Dear colleague,

Consider a flat ring of $n$ corner-sharing tetrahedra with equal bridges, which neither crosses nor touches itself and whose corners at the centres of the tetrahedra all point outward. Such a ring has no freedom left in its bridging angle once the common angle $\varphi$ inside the tetrahedra is fixed. The bridging angle, measured inside the ring, is

$$\theta_n = 2\pi\left(1-\frac{1}{n}\right)-\varphi . \tag{1}$$

For regular tetrahedra this gives 70.5°, 130.5° and 160.5° for $n=2$, 3 and 4. I derive (1) twice, first by cutting the ring into triangles and then by requiring a chain of bond vectors to close. I then apply it to the three-membered ring of a model silicon dioxide network and set out what each route assumes.

## The model and its conventions

Atoms are points at fixed positions, and bonds are straight segments between them. An $n$-membered ring, with $n\ge 2$, consists of $n$ silicon atoms and $n$ bridging oxygen atoms in alternation, so a three-membered ring has six atoms and six bonds. I label the atoms in order as $\mathrm{Si}_0,\mathrm{O}_0,\mathrm{Si}_1,\mathrm{O}_1,\dots$, with indices taken modulo $n$. Two of the four bonds of each silicon atom belong to the ring; the other two enter neither derivation. Formulas are in radians and numerical angles in degrees, a full turn $2\pi$ being 360°.

I shall draw on five premises.

- **P1, planarity.** All $2n$ atoms lie in one plane.
- **P2, simplicity.** The ring neither crosses nor touches itself. By the Jordan curve theorem it then has an interior, and each atom has an interior angle between $0$ and $2\pi$.
- **P3, outward silicon corners.** The interior angle at $\mathrm{Si}_j$ is the O–Si–O bond angle $\varphi_j$, with $0<\varphi_j<\pi$, and not its complement to a full turn.
- **P4, equal angles.** All $\varphi_j$ have one value $\varphi$, and all interior angles $\theta_j$ at the oxygen atoms have one value $\theta$.
- **P5, equal bonds.** All Si–O bonds of the ring have one length $d$.

The interior angle $\theta$ may exceed $\pi$, in which case the oxygen corner points into the ring. The Si–O–Si bond angle, defined to lie between $0$ and $\pi$, is

$$\theta^{\mathrm b}=\min(\theta,\;2\pi-\theta). \tag{2}$$

For a regular tetrahedron, the four unit vectors from the centre to the corners sum to zero, and every pair has the same scalar product $\cos\varphi_{\mathrm T}$. Multiplying the sum by one of the vectors gives $1+3\cos\varphi_{\mathrm T}=0$. Hence $\varphi_{\mathrm T}=\arccos(-1/3)$, which is 109.47°. Both derivations keep $\varphi$ general, and I insert $\varphi_{\mathrm T}$ afterwards.

## First route: cutting the ring into triangles

Under P1 and P2 the ring is a simple polygon with $N=2n$ corners. I shall show that the sum of the interior angles of such a polygon is fixed by $N$, whatever its side lengths, and with straight and reflex corners allowed.

**A cut exists.** Call a segment a diagonal if it joins two corners and, apart from its ends, lies in the interior. Let $N\ge4$. Choose Cartesian axes such that no two corners have the same abscissa, and let $B$ be the leftmost corner, with neighbours $A$ and $C$. The rest of the polygon lies to the right of $B$. The interior angle at $B$ is therefore less than $\pi$, and the points inside the triangle $ABC$ that are close to $B$ belong to the interior of the polygon. There are two cases.

Suppose first that the triangle $ABC$, including its boundary, contains no further corner. A side of the polygon that entered the triangle across $AC$ would have to end in it or leave across $AB$ or $BC$. The first possibility has just been excluded, and the second violates P2. No side enters the triangle, so $AC$ is a diagonal.

Suppose instead that the triangle contains further corners. Let $D$ be one of them at the greatest distance from the line $AC$, and draw the parallel to $AC$ through $D$. This parallel bounds a triangle with apex $B$. By the choice of $D$ that triangle has no corner inside it, and by the argument just given no side enters it. Then $BD$ is a diagonal. In either case the polygon can be cut.

**The angles add.** A diagonal divides the polygon into two simple polygons with $N_1$ and $N_2$ corners. Its two ends belong to both pieces and every other corner belongs to one, so

$$N_1+N_2=N+2,\qquad 3\le N_1,N_2<N .$$

At each end of the diagonal, the original interior angle is split into two parts, one in each piece. The other angles are unchanged. The angle sum $S$ of the whole polygon is thus the sum of the angle sums of the pieces.

A Euclidean triangle has angle sum $\pi$. Assume that $S=(M-2)\pi$ has been established for every simple polygon with $M<N$ corners. Then a polygon with $N$ corners has

$$S=(N_1-2)\pi+(N_2-2)\pi=(N-2)\pi , \tag{3}$$

and by induction (3) holds for all $N\ge3$.

**The ring.** Put $N=2n$. By P3, the interior angles are the $n$ tetrahedral angles $\varphi_j$ and the $n$ bridging angles $\theta_j$, so

$$\sum_{j=0}^{n-1}\left(\theta_j+\varphi_j\right)=(2n-2)\pi . \tag{4}$$

Dividing by $n$, and writing a bar for the mean over the ring, gives

$$\bar\theta=2\pi\left(1-\frac1n\right)-\bar\varphi . \tag{5}$$

Under P4 each angle equals its mean, and (5) becomes (1). For the three-membered ring, the hexagon falls into four triangles. Their total angle $4\pi$ is shared among three pairs, each consisting of one silicon corner and one oxygen corner, so that $\theta+\varphi=4\pi/3$.

## Second route: closing a chain of bond vectors

This route uses no angle sum, either of a triangle or of a polygon. I build an open chain from identical units, find the angles at which it returns to its starting point, and select the solution that does not cross itself. I take P1 to P5 from the outset.

**The repeat unit.** Represent the plane by complex numbers, and travel along the ring with its interior on the left. At a corner of interior angle $\gamma$ the direction of travel turns anticlockwise by $\pi-\gamma$, a negative value meaning a clockwise turn. Let $u_j$ be the bond vector from $\mathrm{Si}_j$ to $\mathrm{O}_j$, and $v_j$ the one from $\mathrm{O}_j$ to $\mathrm{Si}_{j+1}$. All have modulus $d$, so

$$v_j=e^{i(\pi-\theta)}u_j,\qquad u_{j+1}=e^{i(\pi-\varphi)}v_j . \tag{6}$$

One complete unit therefore multiplies the bond vector by

$$w=e^{i\delta},\qquad \delta=2\pi-\theta-\varphi , \tag{7}$$

and $u_j=w^ju_0$. The ranges $0<\theta<2\pi$ and $0<\varphi<\pi$ confine $\delta$ to $-\pi<\delta<2\pi$. The vector from one silicon atom to the next is

$$c_j=u_j+v_j=\left(1-e^{-i\theta}\right)u_j=2\sin\frac{\theta}{2}\;e^{i(\pi-\theta)/2}\,w^ju_0 . \tag{8}$$

It does not vanish, because $\sin(\theta/2)>0$ throughout the range of $\theta$.

**Closure.** The chain returns to its first silicon atom after $n$ units if

$$\sum_{j=0}^{n-1}c_j=c_0\sum_{j=0}^{n-1}w^j=0 .$$

For $w=1$ the sum is $nc_0$, and the chain does not close. For $w\ne1$ the geometric series equals $(1-w^n)/(1-w)$, so closure requires

$$w^n=1,\qquad w\neq1,\qquad\text{that is,}\qquad \delta=\frac{2\pi k}{n}, \tag{9}$$

with $k$ an integer that is not a multiple of $n$. The same condition gives $u_n=u_0$, so the angle at the joint is $\varphi$, as at every other silicon atom. It remains to determine $k$.

**The symmetry of the closed chain.** Choose the origin such that $\mathrm{Si}_0$ lies at $z_0=c_0/(w-1)$. Adding the vectors (8) in turn puts $\mathrm{Si}_j$ at $z_j=w^jz_0$ and $\mathrm{O}_j$ at $w^j(z_0+u_0)$. The silicon atoms thus lie on one circle about the origin and the oxygen atoms on another, and rotation by $\delta$ carries each unit into the next. No bond passes through the origin, since its rotated copy would meet it there, against P2.

Both the origin and $\mathrm{O}_j$ are equidistant from $\mathrm{Si}_j$ and $\mathrm{Si}_{j+1}$. Reflection in the perpendicular bisector of these two silicon atoms therefore fixes the origin and exchanges the two bonds of the bridge. The reflection reverses both the sense of rotation and the direction of travel, so the two bonds sweep the same signed polar angle $\beta$ as seen from the origin. By the rotational symmetry, all $2n$ bonds sweep this angle. It follows that $w=e^{2i\beta}$, and $\beta\ne0$ because $w\neq1$. The polar angle $\psi$ consequently changes monotonically along the whole ring, by a total of

$$2n\beta=2\pi m ,$$

where the nonzero integer $m$ counts the circuits made about the origin.

**Selecting the simple ring.** Because $\psi$ is monotonic, the distance from the origin is a continuous function $\rho(\psi)$ along the ring, with period $2\pi|m|$. The difference $\rho(\psi+2\pi)-\rho(\psi)$ has zero integral over that period. Being continuous, it vanishes for some $\psi$. If $|m|\ge2$, the arguments $\psi$ and $\psi+2\pi$ label different places along the ring, and these two places then occupy the same point of the plane. That contradicts P2, so $|m|=1$.

Each ray from the origin now meets the ring once, and the origin lies inside. Travelling with the interior on the left means $m=+1$. Hence $\beta=\pi/n$ and $w=e^{2\pi i/n}$, so that $\delta$ equals $2\pi/n$ up to a multiple of $2\pi$. For $n\ge2$, adding $2\pi$ gives a value above $2\pi$, and subtracting it gives a value of at most $-\pi$. Both lie outside the range of $\delta$. Thus $k=1$, and (7) gives

$$2\pi-\theta-\varphi=\frac{2\pi}{n},$$

which is (1) again.

**Size and existence.** The modulus of (8) is the distance between neighbouring silicon atoms. The vector between neighbouring oxygen atoms is $v_j+u_{j+1}=(1-e^{-i\varphi})v_j$. The two distances are therefore

$$D_{\mathrm{Si}}=2d\sin\frac{\theta}{2},\qquad D_{\mathrm O}=2d\sin\frac{\varphi}{2}. \tag{10}$$

Each is a chord subtending $2\pi/n$ at the origin, so the radii of the silicon and oxygen circles are

$$R=d\,\frac{\sin(\theta_n/2)}{\sin(\pi/n)},\qquad r=d\,\frac{\sin(\varphi/2)}{\sin(\pi/n)} . \tag{11}$$

Conversely, take any $n\ge2$ and any $\varphi$ between $0$ and $\pi$. Place $\mathrm{Si}_j$ at $Re^{2\pi ij/n}$ and $\mathrm{O}_j$ at $re^{i\pi(2j+1)/n}$. Each bond occupies its own angular sector, so this ring is simple. Equation (1) gives $\sin(\theta_n/2)=\sin(\varphi/2+\pi/n)$, and the addition theorem for the sine then yields

$$u_0=re^{i\pi/n}-R=d\left(-\cos\frac{\varphi}{2}+i\sin\frac{\varphi}{2}\right).$$

This bond has length $d$ and makes the angle $\varphi/2$ with the inward radius at $\mathrm{Si}_0$. Its mirror image in the real axis supplies the other half of the angle $\varphi$, and the symmetry repeats these values around the ring. A ring that satisfies all five premises therefore exists for every such $n$ and $\varphi$.

## The three-membered ring in numbers

For the model oxide I assume regular tetrahedra and a bond length $d$ of 0.16 nm. The lengths below are those of this model. The angles do not depend on $d$.

| $n$ | Interior angle $\theta_n$ | Bond angle $\theta^{\mathrm b}$ | $D_{\mathrm{Si}}$ (nm) | $R$ (nm) | $r$ (nm) |
|---|---|---|---|---|---|
| 2 | 70.5° | 70.5° | 0.185 | 0.092 | 0.131 |
| 3 | 130.5° | 130.5° | 0.291 | 0.168 | 0.151 |
| 4 | 160.5° | 160.5° | 0.315 | 0.223 | 0.185 |
| 5 | 178.5° | 178.5° | 0.320 | 0.272 | 0.222 |
| 6 | 190.5° | 169.5° | 0.319 | 0.319 | 0.261 |

The three-membered ring consists of two concentric equilateral triangles turned by $\pi/3$ against each other. The silicon triangle has a side of 0.291 nm and the oxygen triangle a side of 0.261 nm. Its bridges are narrower than those of the planar four-membered ring by $\theta_4-\theta_3=\pi/6$, or 30°, and this difference of interior angles is the same for any common value of $\varphi$.

At fixed $n$, every degree taken from the tetrahedral angle is added to the bridge. If you assume tetrahedra distorted to an in-ring angle of 105°, the planar three-membered ring has bridges of 135°.

Equation (1) gives $\theta_n>\pi$ when $n>2\pi/(\pi-\varphi)$. For regular tetrahedra this threshold is 5.10. You can therefore read (1) directly as a bond angle for $n=2$ to 5, whereas from $n=6$ onward the oxygen corners point inward and (2) must be applied.

## What each route assumes

**The first route** uses P1, P2 and P3 to reach the mean relation (5), and P4 for the last step. It does not use P5 or any symmetry. Equation (5) thus holds for a planar ring with unequal bonds and differently distorted tetrahedra. It is a necessary condition: the argument starts from a ring that is given, and it supplies neither the size of that ring nor a proof that one exists.

For $n=4$, equality of the bridges is a separate premise even with identical tetrahedra. Put four oxygen atoms at the corners of a rhombus with side $D_{\mathrm O}$ and angles $\eta$ and $\pi-\eta$. On the outside of each side erect an isosceles triangle with legs $d$ and a silicon atom at its apex. The base angles are $(\pi-\varphi)/2$, and each bridging angle consists of one rhombus angle and two base angles. The bridges therefore alternate between $\pi+\eta-\varphi$ and $2\pi-\eta-\varphi$. With regular tetrahedra and an assumed $\eta$ of 80°, they are 150.5° and 170.5°. Their mean is still 160.5°, as (5) requires.

**The second route** uses P4 and P5 from its first line, since they make each unit a rotated copy of the preceding one. It uses P5 again for the mirror symmetry of a bridge, and P3 to fix the sense of the turn at silicon. In return it gives the coordinates, the radii (11) and the existence of the ring. Simplicity enters when the root of (9) is selected, and closure alone would not suffice. For $n=5$ and $k=2$, regular tetrahedra give a closed chain with $\theta$ equal to 106.5°. Since $w=e^{4\pi i/5}$ is incompatible with $|m|=1$, that chain intersects itself.

For the three-membered ring, equal bridges follow from the other premises. Equal bonds and equal tetrahedral angles make the three oxygen–oxygen distances equal, so the oxygen triangle is equilateral. Its successive side vectors $(1-e^{-i\varphi})v_j$ then differ by one and the same rotation. The ratio $v_{j+1}/v_j=e^{i(2\pi-\varphi-\theta_{j+1})}$ is thus independent of $j$, and the three bridging angles coincide.

**Both routes** need P3. If one silicon corner points inward, its interior angle is $2\pi-\varphi$ in place of $\varphi$. By (3), the sum of the interior bridging angles then falls by $2\pi-2\varphi$.

Both also need P1, and for the three-membered ring the effect of dropping it can be calculated. Keep the two equilateral triangles coaxial and turned by $\pi/3$, but separate their planes by a height $h$. Let $\theta$ and $\varphi$ now denote the bond angles in space. Equation (10) still holds, because each of its relations concerns a single isosceles triangle, and the radii are $R=D_{\mathrm{Si}}/\sqrt3$ and $r=D_{\mathrm O}/\sqrt3$. The bond length obeys $d^2=R^2+r^2-2Rr\cos(\pi/3)+h^2$, or

$$D_{\mathrm{Si}}^2-D_{\mathrm{Si}}D_{\mathrm O}+D_{\mathrm O}^2=3\left(d^2-h^2\right). \tag{12}$$

For a ring of this symmetry, (12) lets you obtain $h$ from three distances. Now insert (10) and solve the quadratic for $\sin(\theta/2)$. For $\varphi>\pi/3$, so that $\theta_3<\pi$, the branch that reduces to (1) at $h=0$ is

$$\sin\frac{\theta}{2}=\frac12\sin\frac{\varphi}{2}+\frac{\sqrt3}{2}\sqrt{\cos^2\frac{\varphi}{2}-\frac{h^2}{d^2}},\qquad |h|\le d\cos\frac{\varphi}{2} . \tag{13}$$

The right side decreases as $|h|$ grows. At fixed $\varphi$, the planar value is therefore the largest bridging angle in this family of puckered rings. Expanding both sides of (13) about the planar ring gives, to leading order in $h^2/d^2$,

$$\theta_3-\theta=\frac{\sqrt3}{2\cos(\theta_3/2)\cos(\varphi/2)}\,\frac{h^2}{d^2}+O\!\left(\frac{h^4}{d^4}\right). \tag{14}$$

In the model oxide, an assumed height of 0.02 nm gives a bridging angle of 127.4° by (13). This is 3.15° below the planar value, and the leading term of (14) gives 3.21°.

The bridge narrows slowly at first and then ever faster as the ring puckers, as you can see in the plot of $\theta$ against $h$ for regular tetrahedra and $d$ = 0.16 nm. The leading term of (14) slightly overestimates the drop from the planar value of 130.5° over most of the range. It falls short only near the limiting height $d\cos(\varphi/2)$ of 0.092 nm, where the full result (13) turns steeply downward.

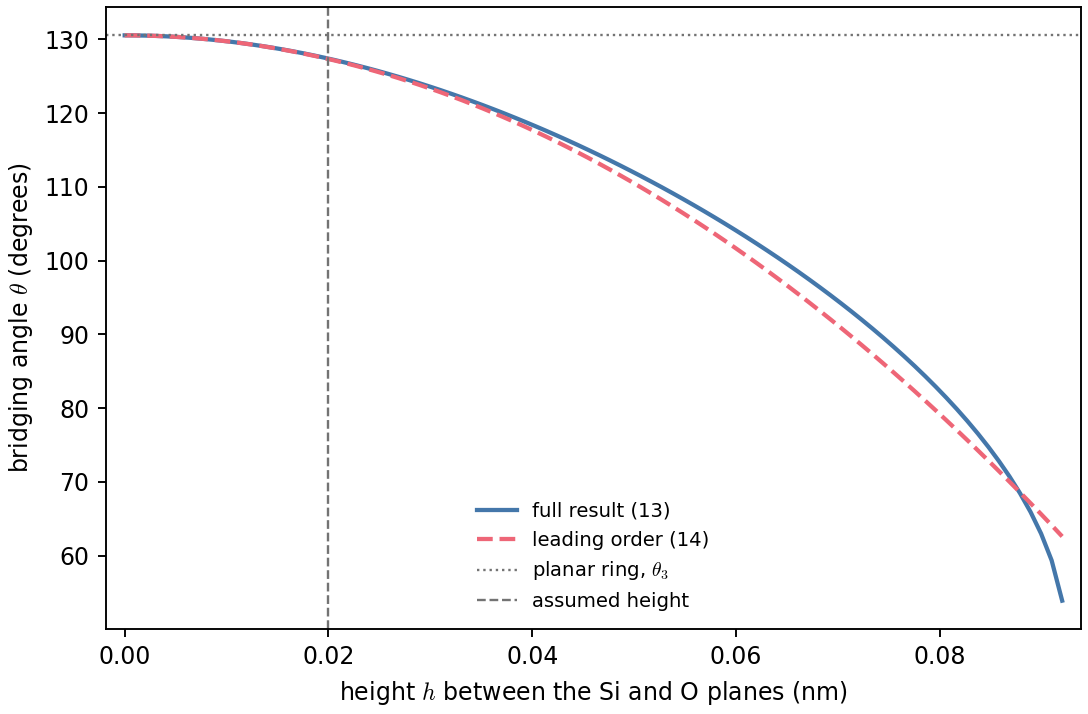

Neither route contains a mass, a force constant or the identity of an element. Equation (1) therefore holds unchanged for any ring of germanium and oxygen, or of silicon and nitrogen, that meets P1 to P4. If you assign a Raman line of an oxide to three-membered rings, that assignment enters as a further premise. Together with P1 to P3 it gives $\bar\theta+\bar\varphi=4\pi/3$, and with identical regular tetrahedra it gives 130.5° at each of the three bridges.